# Hydrogen in a pressurised solvent: the Krichevsky–Kasarnovsky–Ilinskaya equation in seven problems

A storage vessel in a precursor delivery line holds n-hexane as solvent under hydrogen at pressure. The problems below find how much hydrogen the liquid takes up and how much it releases when the pressure falls. The precursor itself is left out, so the liquid has two components.

**Conventions.** Component 1 is the solvent and component 2 the gas. The liquid mole fractions are $x_1$ and $x_2=1-x_1$, and $y_1$, $y_2$ are those of the gas phase. $P$ is the total pressure, $P_1^{s}$ the vapour pressure of the pure solvent, $f_2$ the fugacity of the gas component, and $\bar v_2$ its partial molar volume in the liquid. The temperature $T$ is fixed throughout. Henry's constant is defined at any liquid pressure $P\ge P_1^{s}$ by

$$H(P)=\lim_{x_2\to0}\frac{f_2}{x_2}\quad\text{at fixed }T,P,\qquad H_s\equiv H(P_1^{s}).$$

Arguments of logarithms that carry a pressure are understood to be divided by one common pressure unit.

## Problem 1. Henry's constant under pressure

Find $H(P)$ from $H_s$ when the partial molar volume at infinite dilution, $v_2^\infty$, does not depend on pressure.

**Solution.** The chemical potential of the gas component is $\mu_2=\mu_2^\circ(T)+RT\ln(f_2/f^\circ)$, with $f^\circ$ a fixed reference fugacity. At fixed temperature and composition $(\partial\mu_2/\partial P)=\bar v_2$, so

$$\left(\frac{\partial\ln f_2}{\partial P}\right)_{T,x}=\frac{\bar v_2}{RT}.$$

Since $x_2$ is held fixed, $\ln(f_2/x_2)$ has the same derivative. Integrate from $P_1^{s}$ to $P$ at fixed $x_2$, then let $x_2\to0$. If $\bar v_2$ tends to $v_2^\infty$ uniformly over the pressure interval, the limit may be taken under the integral:

$$\ln\frac{H(P)}{H_s}=\frac{1}{RT}\int_{P_1^{s}}^{P}v_2^\infty\,dP'=\frac{v_2^\infty(P-P_1^{s})}{RT}.$$

A positive $v_2^\infty$ raises Henry's constant with pressure. At a given fugacity, this effect lowers the solubility.

## Problem 2. The activity coefficient of the dissolved gas

At finite $x_2$ write $f_2=x_2\gamma_2^*H(P)$, where $\gamma_2^*\to1$ as $x_2\to0$. The solvent has $\gamma_1\to1$ as $x_1\to1$ and follows the two-suffix Margules form

$$\ln\gamma_1=\frac{A}{RT}x_2^2,$$

with $A$ independent of composition. Find $\gamma_2^*$.

**Solution.** The Gibbs–Duhem equation at fixed $T$ and $P$ is $x_1\,d\mu_1+x_2\,d\mu_2=0$. Each chemical potential is a function of $T$ and $P$ plus $RT\ln(x_i\gamma_i)$, with $\gamma_2^*$ for the gas. The ideal parts cancel, because $x_1\,d\ln x_1+x_2\,d\ln x_2=dx_1+dx_2=0$. What remains is

$$x_1\frac{d\ln\gamma_1}{dx_2}+x_2\frac{d\ln\gamma_2^*}{dx_2}=0.$$

Insert $d\ln\gamma_1/dx_2=2Ax_2/RT$ and divide by $x_2$:

$$\frac{d\ln\gamma_2^*}{dx_2}=-\frac{2A}{RT}(1-x_2).$$

Integration from $x_2=0$, where $\ln\gamma_2^*=0$, gives

$$\ln\gamma_2^*=\frac{A}{RT}\left(x_2^2-2x_2\right)=\frac{A}{RT}\left(x_1^2-1\right).$$

The term $-1$ comes from the normalisation at infinite dilution. For $A>0$ and $0<x_2\le1$ the bracket is negative, so $\gamma_2^*<1$: dissolved gas makes the liquid a better solvent for further gas, measured against Henry's law at the same pressure.

## Problem 3. The full equation and its volume condition

(a) Combine the two corrections. (b) Show what a pressure-independent $A$ implies for the volume of the liquid.

**Solution.** (a) From $f_2=x_2\gamma_2^*H(P)$ and Problems 1 and 2,

$$\boxed{\ln\frac{f_2}{x_2}=\ln H_s+\frac{v_2^\infty(P-P_1^{s})}{RT}+\frac{A}{RT}\left(x_1^2-1\right)}$$

This is the Krichevsky–Kasarnovsky–Ilinskaya equation. With $A=0$ it becomes the Krichevsky–Kasarnovsky equation.

(b) Let $A$ depend on $P$ for the moment. Differentiating $\ln f_1$ and $\ln f_2$ at fixed composition gives

$$\bar v_1=v_1+x_2^2\frac{dA}{dP},\qquad \bar v_2=v_2^\infty+(x_1^2-1)\frac{dA}{dP},$$

where $v_1$ is the molar volume of the pure liquid solvent. The volume per mole of solution is therefore

$$x_1\bar v_1+x_2\bar v_2=x_1v_1+x_2v_2^\infty-x_2^2\frac{dA}{dP}.$$

The volume is linear in composition precisely when $dA/dP=0$. Within the Margules form, a constant $A$ thus means that each mole of dissolved gas adds the same volume $v_2^\infty$ at every composition. This condition is kept from here on.

## Problem 4. The fugacity supplied by the gas phase

At equilibrium $f_2$ has the same value in both phases. Let the gas mixture have the volume

$$V=\frac{(n_1+n_2)RT}{P}+n_1b_1+n_2b_2,$$

with constants $b_1,b_2$. In place of the solvent's own equilibrium condition, set its partial pressure to $y_1P=P_1^{s}$. Find $f_2(P)$.

**Solution.** The partial molar volume of component 2 in the gas is $\partial V/\partial n_2=RT/P+b_2$. Its fugacity coefficient $\varphi_2=f_2/(y_2P)$ follows from

$$\ln\varphi_2=\int_0^P\left(\frac{1}{RT}\frac{\partial V}{\partial n_2}-\frac1{P'}\right)dP'=\frac{b_2P}{RT},$$

where the volume derivative is taken at pressure $P'$. The closure gives $y_2P=P-P_1^{s}$, hence

$$f_2=(P-P_1^{s})\,e^{b_2P/RT}.$$

The fugacity vanishes at $P=P_1^{s}$, where the model's gas phase contains no hydrogen.

## Problem 5. What the slope of the plot measures

Plot $Y=\ln(f_2/x_2)$ against $P$ for a liquid saturated with gas. Find the slope, and its limit as $x_2\to0$.

**Solution.** Along the saturation curve $x_2$ changes with $P$, so the activity term contributes to the slope. From $d(x_1^2-1)/dP=-2x_1\,dx_2/dP$,

$$\frac{dY}{dP}=\frac{v_{\rm app}}{RT},\qquad v_{\rm app}=v_2^\infty-2Ax_1\frac{dx_2}{dP}.$$

To find $dx_2/dP$, differentiate $\ln f_2=\ln x_2+Y$ and solve:

$$\frac{dx_2}{dP}=x_2\,\frac{\dfrac{d\ln f_2}{dP}-\dfrac{v_2^\infty}{RT}}{1-\dfrac{2A}{RT}x_1x_2},\qquad \frac{d\ln f_2}{dP}=\frac{1}{P-P_1^{s}}+\frac{b_2}{RT}.$$

As $P\to P_1^{s}$, the mole fraction tends to zero but its derivative does not. There $x_2/(P-P_1^{s})\to e^{b_2P_1^{s}/RT}/H_s$, so

$$v_{\rm app}\to v_2^\infty-\frac{2A}{H_s}\,e^{b_2P_1^{s}/RT}.$$

The bias survives at infinite dilution. The activity term itself vanishes there, but so does the pressure term $v_2^\infty(P-P_1^{s})/RT$, and both vanish in proportion to $P-P_1^{s}$. To first order the plot is a straight line whose slope contains both. Straightness is therefore no proof that the slope equals $v_2^\infty/RT$. That reading requires

$$\frac{2|A|}{H_s|v_2^\infty|}\,e^{b_2P_1^{s}/RT}\ll1.$$

## Problem 6. Separating volume from activity

Three saturation points $i,j,k$ at different pressures are known. Find $A$ and $v_2^\infty$, and state when this is impossible.

**Solution.** Put $s=x_1^2-1$ and form the difference quotients

$$\sigma_{ij}=\frac{Y_j-Y_i}{P_j-P_i},\qquad \tau_{ij}=\frac{s_j-s_i}{P_j-P_i}.$$

Subtracting the full equation at two points removes $H_s$:

$$RT\sigma_{ij}=v_2^\infty+A\tau_{ij}.$$

The pair $j,k$ gives a second equation of the same form. Hence

$$A=RT\,\frac{\sigma_{jk}-\sigma_{ij}}{\tau_{jk}-\tau_{ij}},\qquad v_2^\infty=RT\sigma_{ij}-A\tau_{ij}.$$

The separation fails if $\tau_{jk}=\tau_{ij}$, that is, if $s$ is linear in $P$ over the three points. By Problem 5 this is the first-order behaviour near $P_1^{s}$. Data from that region fix the combination $v_{\rm app}$ but not its two parts. If $A$ is known from another source, two points suffice, and the second formula gives $v_2^\infty$ directly.

## Problem 7. Hydrogen over n-hexane

The vessel is at 300 K. The model of hydrogen in n-hexane uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $P_1^{s}$ | 20 kPa |
| $H_s$ | 150 MPa |
| $v_2^\infty$ | 40 cm³/mol |
| $A$ | 1200 J/mol |
| $b_2$ | 15 cm³/mol |

All results below belong to this model.

(a) Find the dissolved mole fraction at 2, 5, 10 and 20 MPa. (b) Find the volume that the slope of the plot would suggest. (c) Test how an error of 1 per cent in one mole fraction affects the separation in Problem 6. (d) Find the hydrogen released when the pressure falls from 20 to 2 MPa.

**Solution.** (a) Problem 4 supplies $f_2$. The full equation then becomes one equation for $x_2$:

$$\ln x_2+\frac{A}{RT}\left[(1-x_2)^2-1\right]=\ln\frac{f_2}{H_s}-\frac{v_2^\infty(P-P_1^{s})}{RT}.$$

The left side has the derivative $1/x_2-2A(1-x_2)/RT$. Since $x_2(1-x_2)\le1/4$, this is positive for $0<x_2<1$ whenever $0<A/RT<2$. Here $A/RT$ is 0.481, so there is at most one root in that interval. The numerical roots stand in the last column. For comparison, the third column uses $x_2=f_2/H_s$, and the fourth uses $x_2=f_2/H(P)$, which corrects for pressure but not for activity.

| $P$ / MPa | $f_2$ / MPa | $f_2/H_s$ | $f_2/H(P)$ | $x_2$, full equation |
|---|---|---|---|---|
| 2 | 2.00 | 0.0134 | 0.0129 | 0.0131 |
| 5 | 5.13 | 0.0342 | 0.0316 | 0.0326 |
| 10 | 10.6 | 0.0707 | 0.0602 | 0.0639 |
| 20 | 22.5 | 0.150 | 0.109 | 0.122 |

At 20 MPa the full result lies between the two simpler ones. The pressure term lowers the solubility, and the activity term restores part of the loss.

(b) At the low-pressure end of the plot, Problem 5 gives

$$v_{\rm app}=v_2^\infty-\frac{2A}{H_s}e^{b_2P_1^{s}/RT},$$

which is 24.0 cm³/mol. At 20 MPa the local slope corresponds to 28.6 cm³/mol. The straight line through the points at 5 and 20 MPa gives 26.8 cm³/mol. All three lie below the model's $v_2^\infty$ of 40 cm³/mol. Going to lower pressure does not cure the bias: the low-pressure slope is further from $v_2^\infty$ than the slope at 20 MPa.

The remedy is to plot the corrected ordinate

$$Y-\frac{A}{RT}(x_1^2-1)=\ln H_s+\frac{v_2^\infty(P-P_1^{s})}{RT}.$$

Its slope is $v_2^\infty/RT$ at every point of the model's saturation curve.

Compared with the corrected ordinate, the uncorrected $Y$ rises less steeply with pressure; the figure shows both after subtraction of $\ln H_s$, at 300 K and with the assumed parameters of the table. The uncorrected curve stays close to its low-pressure tangent, whose slope is $v_{\rm app}/RT$ in the limit $P\to P_1^{s}$, so it looks nearly straight although its slope is not $v_2^\infty/RT$.

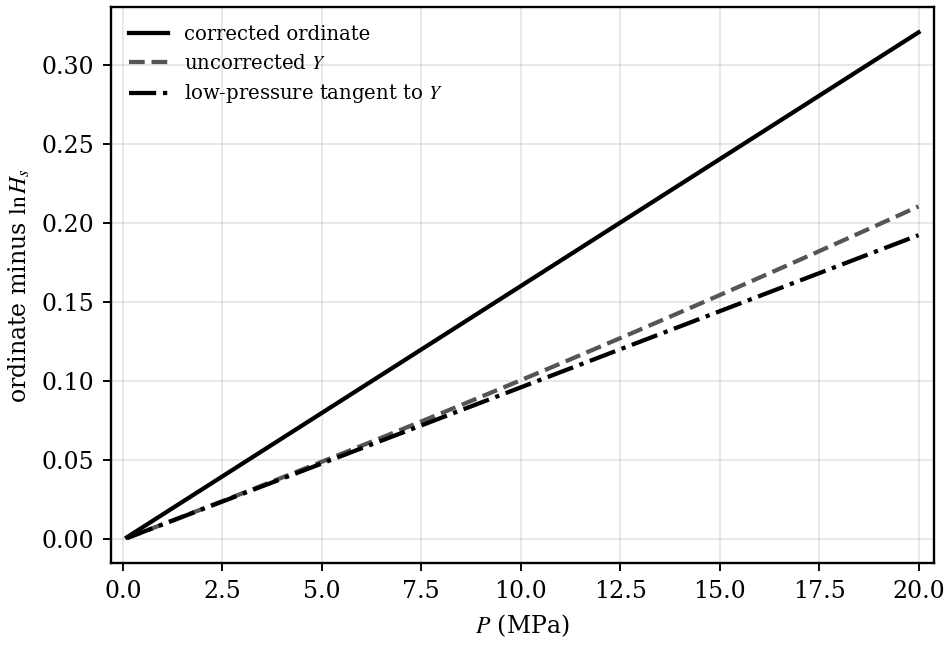

(c) Use the points at 5, 10 and 20 MPa. With the computed mole fractions, the formulas of Problem 6 return the assumed $A$ and $v_2^\infty$. Now raise the middle mole fraction by 1 per cent and leave the fugacities unchanged. The results are:

| Treatment of the altered data | $A$ / (J/mol) | $v_2^\infty$ / (cm³/mol) |
|---|---|---|
| $A$ and $v_2^\infty$ both from three points | 5110 | 82.9 |
| $A$ held at its assumed value, lower two points | 1200 | 35.3 |

The error in $v_2^\infty$ is larger when both parameters are extracted together. The denominator $\tau_{jk}-\tau_{ij}$ measures how far $s$ departs from a straight line in $P$. For the unaltered points it is 12 per cent of $|\tau_{ij}|$, so the quotient magnifies an error in $Y$. In this model an independent value of $A$ gives the better volume for this error.

(d) One mole of liquid solvent carries $x_2/(1-x_2)$ moles of hydrogen. Let the liquid reach equilibrium at both pressures, and let the amount of solvent in the liquid stay constant. The hydrogen released per mole of solvent is

$$\Delta=\left.\frac{x_2}{1-x_2}\right|_{\rm high}-\left.\frac{x_2}{1-x_2}\right|_{\rm low}.$$

The full equation gives $\Delta$ = 0.125 mol/mol. Henry's law with the fixed constant $H_s$ gives 0.163 mol/mol, which overstates the model's release by 30.3 per cent. A degasser sized for this pressure step from the fixed Henry constant would therefore be sized for more gas than the full model releases.